# Reading a heat measurement from a thermovoltage

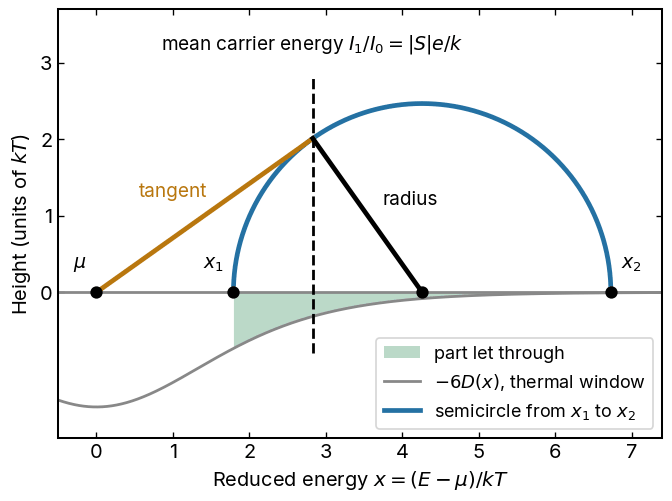

There are two measurements I want to connect today. For the first, you put a temperature difference across a sample, let no current flow, and read a voltmeter. That gives the thermopower $S$. For the second, you measure how much heat leaks through the same sample, electrons and lattice together, and divide by its electrical conductivity. That gives $\kappa/\sigma T$.

Both can be made into pure numbers:

$$m=\frac{|S|e}{k},\qquad h=\frac{e}{k}\sqrt{\frac{\kappa}{\sigma T}} .$$

The figure of merit is then $zT=m^2/h^2$. In general, $m$ tells you nothing definite about $h$, because the lattice can carry any amount of heat without touching the voltmeter. In the conductor on the screen, though, the two are tied together.

It is a model conductor at 300 K, not a particular material. Electrons pass with full strength between the energies $x_1$ and $x_2$, and not at all outside. Energies are counted from the chemical potential $\mu$ in units of $kT$. The grey curve is the thermal window, drawn downwards and enlarged, and the green part is what gets through. The two edges were calculated to give the highest $zT$ possible with a fixed lattice conductivity and a ceiling on the transport at each energy.

Follow the dashed line. It marks the mean energy of the green carriers, and that is $m$, the voltmeter's number. It stands at about 2.8, so the thermopower is about 240 µV/K in size, negative for electrons.

Now go up the dashed line to where the ochre tangent touches the circle. The height of that point is $h$, the heat measurement.

Why should it be? Ask what a thin extra slice of transmission at energy $x$ would do. $zT$ rises and falls with $m^2/(m^2+h^2)$. Written as sums over carriers, this is the energy sum squared, divided by the number of carriers times the sum of squared energies, with the lattice term added to that last sum. The slice feeds these sums in the proportions $x$, $1$ and $x^2$, so it helps only if

$$\frac{2x}{m}>1+\frac{x^2}{m^2+h^2}.$$

At the best edges, a slice neither helps nor hurts. So $x_1$ and $x_2$ are the two roots of the equality, and a quadratic gives us their product and their midpoint $c$:

$$x_1x_2=m^2+h^2,\qquad c=m+\frac{h^2}{m}.$$

The first is the tangent rule: the squared length of the ochre line equals the product of the distances from $\mu$ to the two ends of the semicircle. The second is the right angle between the ochre line and the black radius. Rearranged, it reads

$$h^2=m\,(c-m).$$

Let's use it. The centre of the semicircle is near 4.25, so the foot of the radius lies about 1.45 to the right of the dashed line. The product is $2.8\times1.45\approx4.1$. Now read the height of the touching point off the left axis and square it. You have just obtained a thermal conductivity, relative to $\sigma T$, from a voltage and two band edges.

The slope of the ochre line is $h/m$. The flatter that line, the better the thermoelectric.

Next, let's break the connection and see what the drawing tells us. Keep the electrons exactly as they are, and halve the lattice conductivity. Where does the point go?

The voltmeter sees only the green carriers, so $m$ can't change. The point slides straight down the dashed line. How far depends on who carries the heat. The electrons' share of $h^2$ is the variance of the green energies about the dashed line, which is 0.88. The lattice therefore supplies about 3.2 of our 4.1. Halve that, and $h^2$ falls to about 2.5.

The point has left the blue circle, so these edges are no longer the best ones. Which edge is wrong? Draw the new ochre line from $\mu$ to the lowered point, and a new radius at right angles to it. That radius meets the axis at

$$c=2.8+\frac{2.5}{2.8}\approx3.7,$$

and its length is $\sqrt{0.9^2+2.5}\approx1.8$. The new circle runs from about 1.9 to 5.5.

Compare that with the blue one. The lower end has barely moved, while the upper end has come in by more than one $kT$. Carriers between 5.5 and $x_2$ used to help, and now they hurt. While the lattice leaked a lot of heat, the heat they carried was a minor addition. With a quieter lattice, it counts.

This circle gives the direction of the first correction, not the final edges: once you trim the window, $m$ shifts too, and you have to draw again. But the message for the lab is already there. If you succeed in suppressing the phonons, go back to the electrons, and start at the top of the window.